## Appendix: Number of thickness-defined thresholds in a narrow gap

### 1. Geometry and conventions

Two parallel silicon sheets face each other across a gap. The spacing $s$ is the distance between the two facing silicon surfaces, measured after the interface oxide has formed. It is a clear distance and does not include the thickness of a sheet. Each face carries a dielectric of total thickness $t_d$, which includes the interface oxide and the high-permittivity oxide. On the dielectric lies a work-function metal of thickness $t$.

The derivation uses these premises.

1. The films are planar and conformal, so both faces of a gap receive the same $t_d$ and the same $t$.
2. All devices share the same $s$ and $t_d$. Devices with different thresholds differ in $t$ alone, until dipoles are introduced in Section 6.
3. The metal needs a minimum thickness $t_m>0$ on each face.
4. The facing metal films may touch at the midplane, but they may not overlap. No other film has to fit between them.
5. Two thresholds count as different levels if they are separated by at least a prescribed voltage $\delta V>0$.

The films on the two faces together occupy $2(t_d+t)$. They fit into the gap if

$$2(t_d+t)\le s .$$

Division by two and subtraction of $t_d$ give $t\le s/2-t_d$. Together with premise 3, the allowed thicknesses form the closed interval

$$t_m\le t\le \frac{s}{2}-t_d .$$

Its length is

$$L=\frac{s}{2}-t_d-t_m .$$

The interval contains at least one point if $L\ge 0$, that is, if $s/2\ge t_d+t_m$. For $L<0$ no device with the required films fits, and the number of levels is zero.

If a stack has several gaps of different spacing and the same $t$ on every face, the fitting condition must hold in each gap. The smallest spacing then takes the place of $s$.

### 2. From metal thickness to threshold voltage

Let $q>0$ be the elementary charge, $V_G$ the gate voltage relative to the source, and $\Phi(t)$ the effective work function of the metal stack. The source Fermi level is the zero of electron energy, so the Fermi level of the gate lies at $-qV_G$. The local vacuum level at the boundary between metal and dielectric lies higher by $\Phi$:

$$E_{\rm vac}=-qV_G+\Phi(t).$$

The electrostatic potential at this boundary is defined as $\varphi_m=-E_{\rm vac}/q$. Hence

$$V_G=\varphi_m+\frac{\Phi(t)}{q}.$$

Threshold is defined by a fixed electrostatic state of the silicon, meaning a fixed surface potential and a fixed displacement field at the silicon surface. With the same dielectric and the same charges in it, the potential at the far side of the dielectric is then also fixed. Call this value $\varphi_{m,\rm th}$. The threshold voltage is

$$V_T(t)=\varphi_{m,\rm th}+\frac{\Phi(t)}{q}.$$

Two devices with metal thicknesses $t$ and $t'$ therefore differ in threshold by

$$V_T(t')-V_T(t)=\frac{\Phi(t')-\Phi(t)}{q}.$$

The basic model takes the effective work function to be linear in thickness over the whole allowed interval, including the thickness at which the facing films touch:

$$\Phi(t)=\Phi(t_m)+q\gamma\,(t-t_m),\qquad \gamma\ne 0 .$$

The coefficient $\gamma$ has the unit volt per length. It follows that

$$|V_T(t')-V_T(t)|=|\gamma|\,|t'-t| .$$

The separation is at least $\delta V$ if and only if

$$|t'-t|\ge d,\qquad d=\frac{\delta V}{|\gamma|}.$$

The thickness increment $d$ is thus the thickness equivalent of the required threshold separation. The problem has become a matter of placing points on an interval.

### 3. The largest number of separated points

**Lemma.** A closed interval of length $\Lambda\ge 0$ holds at most

$$n_{\max}=1+\left\lfloor\frac{\Lambda}{\delta}\right\rfloor$$

points with mutual separation of at least $\delta>0$, and this number can be reached. Here $\lfloor y\rfloor$ is the largest integer that does not exceed $y$.

*Upper bound.* Let the interval be $[0,\Lambda]$ and let the points be $u_1<u_2<\dots<u_n$. The distance between the first and the last point is the sum of the $n-1$ consecutive distances. Each of these is at least $\delta$, so

$$\Lambda\ge u_n-u_1=\sum_{i=1}^{n-1}(u_{i+1}-u_i)\ge (n-1)\,\delta .$$

Thus $n-1\le\Lambda/\delta$. Since $n-1$ is an integer, it cannot exceed $\lfloor\Lambda/\delta\rfloor$.

*Attainment.* Place points at $u=k\delta$ for $k=0,1,\dots,\lfloor\Lambda/\delta\rfloor$. The last of them satisfies $k\delta\le\Lambda$, so all lie in the interval. Neighbours are separated by $\delta$. The number of points is $1+\lfloor\Lambda/\delta\rfloor$, which equals the upper bound. $\square$

### 4. The thickness-defined count

With $\Lambda=L$ and $\delta=d$, the lemma gives the number of thresholds:

$$\boxed{N=1+\left\lfloor\frac{s/2-t_d-t_m}{d}\right\rfloor\qquad\text{for}\quad \frac{s}{2}\ge t_d+t_m,}$$

and $N=0$ for $s/2<t_d+t_m$. The thicknesses

$$t_k=t_m+kd,\qquad k=0,1,\dots,N-1,$$

realise this number. The upper bound in the lemma shows that no unequal choice of thicknesses yields more levels under the linear law.

The condition for at least $n\geq1$ levels follows by inversion. The inequality $N\ge n$ means $\lfloor L/d\rfloor\ge n-1$. Because $n-1$ is an integer, this is equivalent to $L/d\ge n-1$. Insertion of $L$ gives

$$s\ge s_n,\qquad s_n=2\left[t_d+t_m+(n-1)d\right].$$

The difference between successive minimum spacings is

$$s_{n+1}-s_n=2d .$$

Each additional level therefore requires a further spacing of $2d$, because the increment is deposited on both faces. At fixed spacing, a reduction of $t_d$ by $d$ also adds one level, since it raises $L/d$ by one.

If premise 4 is replaced by the requirement that a central opening of width $g\ge0$ remain for a fill metal, the fitting condition becomes $2(t_d+t)+g\le s$. This is the original condition with $s$ replaced by $s-g$. The count is then

$$N_g=1+\left\lfloor\frac{(s-g)/2-t_d-t_m}{d}\right\rfloor$$

for $(s-g)/2\ge t_d+t_m$, and zero otherwise.

### 5. Nonlinear dependence on thickness

Let $V_T(t)$ now be any continuous and strictly monotonic function on the allowed interval, with $L\ge0$. By the intermediate value theorem, the accessible thresholds fill a closed interval. Its length is

$$R=\left|V_T(t_m+L)-V_T(t_m)\right| .$$

The lemma, applied on the voltage axis with $\Lambda=R$ and $\delta=\delta V$, gives

$$N=1+\left\lfloor\frac{R}{\delta V}\right\rfloor .$$

For the linear law $R=|\gamma|L$, and the boxed result returns.

A saturating model law shows how the count changes when the thickness increment is not constant. Let

$$V_T(t)=V_T(t_m)+A\left[1-e^{-(t-t_m)/\lambda}\right],\qquad A,\lambda>0 .$$

Then

$$N=1+\left\lfloor\frac{A\left(1-e^{-L/\lambda}\right)}{\delta V}\right\rfloor .$$

The thickness for level $k$ follows from $V_T(t_k)-V_T(t_m)=k\,\delta V$. Isolating the exponential and taking the logarithm yield

$$t_k=t_m-\lambda\ln\left(1-\frac{k\,\delta V}{A}\right),\qquad k\,\delta V<A .$$

The increment from one level to the next is

$$t_{k+1}-t_k=\lambda\ln\left[1+\frac{\delta V}{A-(k+1)\delta V}\right],\qquad (k+1)\delta V<A .$$

The denominator decreases as $k$ increases, so the increments grow. The condition $k\,\delta V<A$ admits $\lceil A/\delta V\rceil$ integers $k\ge0$, where $\lceil y\rceil$ is the smallest integer not below $y$. In this model the number of levels stays at or below that value for every spacing, however wide the gap.

### 6. Threshold tuning by dipoles

Now keep the metal at $t=t_m$ in every device and introduce a dipole layer inside the existing dielectric. The layer is laterally uniform and changes neither $t_d$ nor the permittivity. Let $x$ run from the silicon side to the metal side of the layer, with $0\le x\le\ell$. The absolute permittivity $\varepsilon$ is uniform in this region. The added charge density $\rho(x)$ excludes the polarisation charge already described by $\varepsilon$, and it is neutral as a whole:

$$\int_0^\ell\rho(x)\,dx=0 .$$

At threshold the displacement field on the silicon side is fixed. Gauss's law then gives the added electric field inside the layer:

$$\Delta E(x)=\frac{1}{\varepsilon}\int_0^x\rho(x')\,dx' .$$

By neutrality the added field vanishes beyond $x=\ell$. The potential at the metal boundary changes by

$$\Delta\varphi_m=-\int_0^\ell\Delta E(x)\,dx
=-\frac{1}{\varepsilon}\int_0^\ell\int_0^x\rho(x')\,dx'\,dx .$$

Exchanging the order of integration gives

$$\int_0^\ell\int_0^x\rho(x')\,dx'\,dx=\int_0^\ell(\ell-x')\rho(x')\,dx'=-\int_0^\ell x'\rho(x')\,dx' ,$$

where the last step uses neutrality. Define the dipole moment per area, counted positive when the positive charge lies on the silicon side, as

$$p=-\int_0^\ell x\,\rho(x)\,dx .$$

Since $V_G=\varphi_m+\Phi/q$ and $\Phi(t_m)$ is unchanged, the threshold shift is

$$\Delta V_T=-\frac{p}{\varepsilon}.$$

For a sheet of charge per area $+\sigma$ at $x=0$ and a sheet $-\sigma$ at $x=\ell$, the moment is $p=\sigma\ell$.

Let $p$ be adjustable continuously from zero to a maximum $p_{\max}$. The accessible thresholds then fill an interval of length $p_{\max}/\varepsilon$. By the lemma,

$$N_{\rm dip}=1+\left\lfloor\frac{p_{\max}}{\varepsilon\,\delta V}\right\rfloor\qquad\text{for}\quad \frac{s}{2}\ge t_d+t_m .$$

The spacing enters through the fitting condition for the common films. Once this condition is met, a wider gap does not increase $N_{\rm dip}$. The count is finite because the range of dipole moment is finite. Dipole tuning thus removes the thickness cost of each level, while the need to fit the dielectric and the minimum metal remains.

The absence of a thickness cost rests on the premise that the dipole layer adds no thickness. If instead each dipole step leaves an extra film of thickness $a>0$ per face, level $j$ needs $ja\le L$. Geometry then admits at most

$$1+\left\lfloor\frac{L}{a}\right\rfloor$$

such levels for $L\ge0$. For fixed $L>0$ this bound grows without limit as $a\to0$. For $L=0$ it equals one for every $a>0$.

### 7. Numerical illustration: stacked silicon nanosheets

The clear spacing between the sheets is $s=$ 10 nm, and neighbouring thresholds must differ by $\delta V=$ 0.07 V. The model assumes an interface oxide of 0.7 nm and a high-permittivity oxide of 1.5 nm on each face. Their sum is $t_d=$ 2.2 nm. The minimum metal thickness is assumed to be $t_m=$ 1.0 nm, and the linear coefficient is assumed to be $\gamma=$ 0.1 V/nm.

The thickness increment is

$$d=\frac{\delta V}{|\gamma|},$$

which gives 0.7 nm. The length left for tuning is $L=s/2-t_d-t_m=$ 1.8 nm. The ratio $L/d$ is 2.57, and its integer part is 2. The number of thickness-defined thresholds is therefore

$N=$ **3**.

The individual levels confirm the count. The threshold shift is taken relative to the device with minimum metal. A negative opening means that the films would overlap.

| $k$ | Metal per face $t_k$ (nm) | Occupied width $2(t_d+t_k)$ (nm) | Remaining opening (nm) | Threshold shift (V) | Fits |
|---|---|---|---|---|---|
| 0 | 1.0 | 6.4 | 3.6 | 0 | yes |
| 1 | 1.7 | 7.8 | 2.2 | 0.07 | yes |
| 2 | 2.4 | 9.2 | 0.8 | 0.14 | yes |
| 3 | 3.1 | 10.6 | -0.6 | not realised | no |

One more level would require a spacing of at least $s_{N+1}=$ 10.6 nm.

For dipole tuning in the same gap, the model assumes two opposite charge sheets with at most 10¹⁴ elementary charges per cm², a sheet separation of 0.1 nm, and a relative permittivity of 6 in the dipole region. The positive sheet lies on the silicon side. The largest shift has the magnitude

$$\frac{p_{\max}}{\varepsilon}=\frac{q\,n_{\max}\,\ell}{\varepsilon_r\varepsilon_0},$$

where $n_{\max}$ is the assumed charge number per area, $\varepsilon_r$ the relative permittivity and $\varepsilon_0$ the vacuum permittivity. It amounts to 0.302 V and lowers the threshold. With the same separation $\delta V$, the dipole count is $N_{\rm dip}=$ 5. For these assumed parameters, dipole tuning provides more levels than thickness tuning, and its count is set by the available dipole moment.

How wide must the gap be before thickness tuning offers as many levels as dipole tuning? The plot shows both counts against the clear spacing $s$, with $t_d=$ 2.2 nm, $t_m=$ 1.0 nm, $\gamma=$ 0.1 V/nm, $\delta V=$ 0.07 V and the dipole parameters held fixed. Both counts leave zero at the same spacing, but the thickness count climbs in steps, draws level with the constant dipole count at 12.0 nm and exceeds it from 13.4 nm.

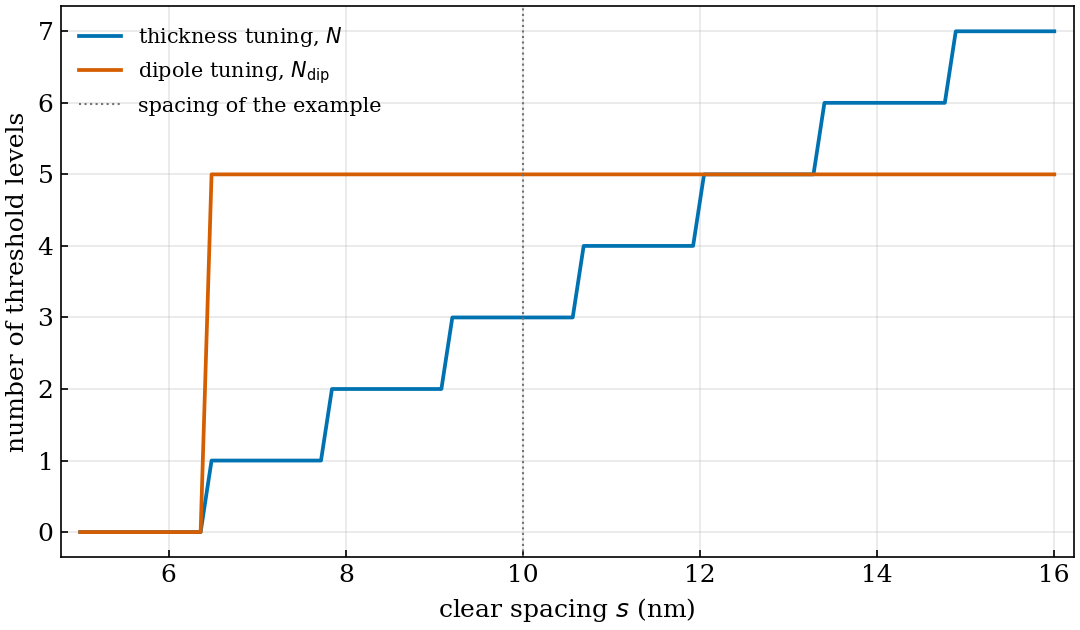

